Dear colleague,

Under the premises below, a trench plated at a given accelerator concentration grows through the same sequence of shapes, at half the scale, as a trench twice as large in every dimension, plated at half that concentration with the same kinetics and initial coverage. I derive the general law first, then its consequences for your filling maps, and finally apply it to a model of silver trenches with selenocyanate as the accelerator.

Premises

1. The trench is long and uniform along its length, so its cross-section describes it. Its width w and depth h are measured on the starting metal surface, seed layer included. The aspect ratio is A = h/w. The remaining features of the starting profile, such as corner radius divided by w, pitch divided by w and wall tilt, are pure numbers that I call collectively S.

2. The surface advances along its normal at the speed

V = v₀ + v₁θ,   (1)

where θ is the fraction of adsorption sites occupied by accelerator. The speeds v₀ and v₁ are positive constants: potential, temperature and metal-ion concentration are the same over the whole surface and throughout the run.

3. The surface has a fixed number Γ of sites per unit area. It takes up accelerator at the Langmuir rate ΓkC(1 − θ) per unit area, with a constant rate coefficient k. The accelerator concentration C > 0 is the same at every point of the surface and constant in time. Premises 2 and 3 are what I mean by kinetic control: the electrolyte carries no concentration gradients.

4. On a smooth, unsaturated surface the adsorbate is conserved. It rides on the growing metal along the normal, and it is not buried, consumed, desorbed or moved sideways by diffusion.

5. Coverage cannot exceed 1. Where compression would push it higher, the excess returns to the bath. Where the surface forms a kink or meets itself, the motion and the fate of the adsorbate follow a rule stated in terms of angles, coverages and ratios of speeds, with no length or time of its own. This rule is the same in all the runs I compare. A pocket of electrolyte that is cut off from the bath stops growing.

6. At time t = 0 the coverage has the uniform value θ₀, with 0 ≤ θ₀ < 1. These rules and the starting state are taken to determine a single history of the surface.

I call the outcome a void if a pocket of electrolyte is cut off, a seam if opposite walls meet along a line, and complete filling if neither happens.

The equations of motion

Describe the profile by the position vector X(u, t) = (x, y), where the dimensionless label u marks a point that moves along the normal. Let u increase in the direction that keeps the electrolyte on the left. The element du has the length g du, with g = |∂X/∂u|. The unit tangent is T = (∂X/∂u)/g, and the unit normal n, obtained by turning T counterclockwise through a right angle, points into the electrolyte. Premise 2 then reads

∂X/∂t = V n.   (2)

Define the curvature κ by the Frenet relations

∂T/∂u = gκ n,   ∂n/∂u = −gκ T.

With this convention κ is positive where the metal is concave, as in the bottom corners, and negative where it is convex, as at the mouth.

To find how an element changes its length, differentiate g² = (∂X/∂u)·(∂X/∂u) with respect to time, exchange the order of the derivatives and insert (2):

∂g/∂t = T·∂(V n)/∂u = (∂V/∂u) T·n + V T·∂n/∂u.

The first term vanishes because T and n are perpendicular. The second follows from the Frenet relations, so

∂g/∂t = −κVg.   (3)

Concave elements shrink and convex elements stretch.

Per unit length of trench, the element holds the amount Γθg du of accelerator. By premise 4 this amount changes through uptake and nothing else. Inserting the rate from premise 3 and cancelling Γ du gives

∂(gθ)/∂t = kCg(1 − θ).   (4)

The site density has dropped out. Expanding the left side, using (3) and dividing by g gives

∂θ/∂t = kC(1 − θ) + κVθ.   (5)

The first term on the right is uptake and the second is compression by the moving surface. At θ = 1 and κ > 0, premise 5 replaces the right side by zero.

Equation (4) also shows why the bottom can outgrow the walls. It is linear in gθ, and multiplying by exp(kCt) turns it into ∂[gθ exp(kCt)]/∂t = kCg exp(kCt). Integrating from 0 to t for one element, before it saturates or enters a kink, gives

θ(t) = θ₀ [g(0)/g(t)] exp(−kCt) + kC ∫₀ᵗ [g(t′)/g(t)] exp[−kC(t − t′)] dt′.   (6)

On a flat element g is constant, both length ratios equal 1, and the coverage is

φ(t) = 1 − (1 − θ₀) exp(−kCt).   (7)

On an element that has been shrinking throughout, both ratios exceed 1, so θ > φ, and by (1) it advances faster than a flat one. On an element that has been stretching, both ratios are below 1, and it advances more slowly.

Removing the scale

Measure lengths in units of w, and time in units of w/v₀, the time in which bare metal grows by one trench width:

X = w ξ,   t = (w/v₀) τ,   θ(u, t) = Θ(u, τ).

The unit vectors T and n are unchanged by this magnification. The length factor becomes g = wG, with G = |∂ξ/∂u|. Since ∂T/∂u is unchanged, so is the product gκ, and therefore κ = K/w, where K is the curvature of the scaled profile. The chain rule gives ∂X/∂t = v₀ ∂ξ/∂τ and ∂θ/∂t = (v₀/w) ∂Θ/∂τ. Equations (2) and (5) become

v₀ ∂ξ/∂τ = (v₀ + v₁Θ) n,

(v₀/w) ∂Θ/∂τ = kC(1 − Θ) + (K/w)(v₀ + v₁Θ)Θ.

Divide the first by v₀ and the second by v₀/w, and define

β = v₁/v₀,   Λ = kCw/v₀.   (8)

The result is

∂ξ/∂τ = (1 + βΘ) n,   (9)

∂Θ/∂τ = Λ(1 − Θ) + K(1 + βΘ)Θ.   (10)

Here β measures the strength of the acceleration, and Λ is the growth time w/v₀ divided by the adsorption time 1/(kC).

The starting state and the rules of premise 5 must be scaled too. The starting profile has width 1, depth A and the other features S, and its coverage is θ₀. The saturation condition, θ = 1 with κ > 0, becomes Θ = 1 with K > 0, because w is positive. Angles, coverages and ratios of speeds are unchanged by the scaling, so the rule for kinks and contacts keeps its form. A pocket is cut off in the scaled profile precisely when it is cut off in the original.

The scaled problem therefore contains A, S, β, Λ and θ₀, and no other parameter. By premise 6 it has a single history. Two runs that share these parameters, one unprimed and one primed, consequently obey

X′(u, t′) = (w′/w) X(u, t),   θ′(u, t′) = θ(u, t),   when v₀′t′/w′ = v₀t/w.   (11)

Magnifying a profile or changing the rate of the clock neither creates nor removes a void or a seam. This proves the similarity law: for a given family of shapes S,

outcome = f(h/w, v₁/v₀, kCw/v₀, θ₀),   (12)

with one function f for all sizes and all baths that obey the premises with the same rule for kinks and contacts.

The proof extends to a via of diameter w. The first-variation formula for area replaces (3), with g now the area factor and κ the sum of the two principal curvatures. Equations (4) and (5) follow as before, and the sum again scales as 1/w. Thus (12) holds for vias, with a function f of their own.

What this means for your maps

Fix the kinetics v₀, v₁ and k, the shape A and S, and the initial coverage θ₀. Then Λ is the one remaining parameter, and it is unchanged when the product Cw is unchanged. Equivalent concentrations and corresponding times are

C′ = C w/w′,   t′ = t w′/w.   (13)

By (11), every deposit thickness then scales as w and the cross-section of any void as w². If you narrow a trench at fixed depth, A changes, and (13) no longer connects the two runs.

For fixed S, β and θ₀, all your results fall on one map with the axes Λ and A. Suppose that at some aspect ratio complete filling occupies an interval Λ₋ < Λ < Λ₊, with both ends positive and finite. By (8), the concentration window is

Λ₋v₀/(kw) < C < Λ₊v₀/(kw).   (14)

Both edges are straight lines of slope −1 on a plot of log C against log w. For one bath to fill a range of widths of this shape, C must lie above the lower edge for the narrowest trench and below the upper edge for the widest. Such a C exists if and only if the ratio of the widest to the narrowest is less than Λ₊/Λ₋.

The initial coverage needs attention when you change C. If you prepare it by dipping a clean surface into the plating bath, with no growth and the same k, then (5) with V = 0 gives the required dipping time as −ln(1 − θ₀)/(kC). Keeping θ₀ fixed under (13) therefore requires a dipping time proportional to w.

The flat wall as a check

A stretch of wall that is flat and uniformly covered has the same speed at every point, so it advances without turning. As long as it stays so, its coverage is (7), and integrating (1) gives its displacement

s(t) = (v₀ + v₁)t − v₁(1 − θ₀)[1 − exp(−kCt)]/(kC).   (15)

Dividing dφ/dt by d(s/w)/dt at t = 0 gives the initial slope of coverage against scaled thickness:

dφ/d(s/w) = Λ(1 − θ₀)/(1 + βθ₀).

Since θ₀ < 1, this slope is a strictly increasing function of Λ. Two runs with equal β and θ₀ cannot have the same coverage at every scaled thickness unless their Λ agree. The 1/w rule is therefore necessary, as well as sufficient, for matching both shapes and coverages at fixed kinetics.

Two opposite vertical stretches that remain flat would meet at the time t* for which s = w/2. Put z = kCt* = Λτ*, multiply (15) by kC/(v₀ + v₁), and define

a = β(1 − θ₀)/(1 + β),   b = Λ/[2(1 + β)].

The meeting condition becomes z − a[1 − exp(−z)] = b. Its left side starts from zero and increases without bound, since a < 1, so there is one positive root. The quantity q = z − a − b equals −a exp(−z), and hence satisfies q exp(q) = −a exp(−a − b). Because q lies between −1 and 0, it is given by the principal branch W₀ of the Lambert function, the inverse of q exp(q). Thus

z = a + b + W₀(−a exp(−a − b)),

t* = z/(kC),   φ* = 1 − (1 − θ₀) exp(−z),   (16)

where φ* is the wall coverage at that moment. As (11) requires, φ* and v₀t*/w = z/Λ depend on β, Λ and θ₀ alone.

Silver trenches with selenocyanate

Take silver as the metal and selenocyanate as the accelerator, in a model bath that obeys the six premises. I assume v₀ = 0.2 nm/s, v₁ = 4 nm/s, k = 0.2 m³/(mol s) and θ₀ = 0.05, so the numbers that follow belong to this model and are not measured properties of a silver bath. These values give β = 20.

Let the trenches have vertical walls, aspect ratio 3, a common ratio of pitch to width, and corners rounded to the radius ρw, with ρ = 0.1. The reference trench has w = 200 nm and is plated at C = 0.01 mol/m³. Its growth time w/v₀ is 1000 s and its adsorption time 1/(kC) is 500 s, so Λ = 2.

To follow a curved part of the surface as well, let r be the ratio of compression to uptake in (10) at the start of plating, in the middle of a bottom corner. There K = 1/ρ, so

r = θ₀(1 + βθ₀)/[ρΛ(1 − θ₀)].   (17)

Runs 2 and 3 below use narrower trenches with the selenocyanate adjusted according to (13). Run 4 uses the narrowest trench with the reference concentration. Equations (8), (16) and (17) give:

Run 1: w = 200 nm, C = 0.010 mol/m³, Λ = 2, t* = 121 s, φ* = 0.254, r = 0.526.

Run 2: w = 100 nm, C = 0.020 mol/m³, Λ = 2, t* = 60.6 s, φ* = 0.254, r = 0.526.

Run 3: w = 50 nm, C = 0.040 mol/m³, Λ = 2, t* = 30.3 s, φ* = 0.254, r = 0.526.

Run 4: w = 50 nm, C = 0.010 mol/m³, Λ = 0.500, t* = 44.4 s, φ* = 0.131, r = 2.11.

Runs 1 to 3 have the same wall coverage and the same balance in the corners, and their times are proportional to w. They occupy one point of the map and share one outcome. Run 4 occupies a different point: its walls would meet with less accelerator on them, and in its corners compression initially outweighs uptake, whereas uptake outweighs compression in the other three.

The concentration C runs along the logarithmic axis of the figure, which shows the wall coverage φ* from (16) for the three widths, with v₀, v₁, k and θ₀ held at their assumed values. The curves have one shape, and each halving of w shifts the curve to twice the concentration. Runs 1 to 3 lie on the horizontal line φ* = 0.254, where Λ = 2, while run 4 lies below it on the curve for 50 nm, at φ* = 0.131.

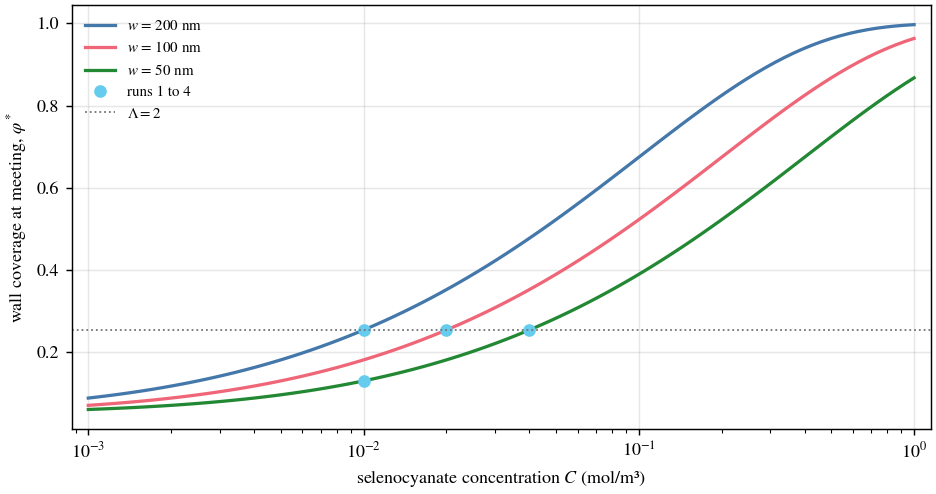

To reproduce in the 50 nm trench whatever outcome the model gives in the 200 nm trench, you should therefore raise the selenocyanate from 0.010 to 0.040 mol/m³, shorten the preparatory dip from 25.6 s to 6.41 s, and divide the plating time by 4.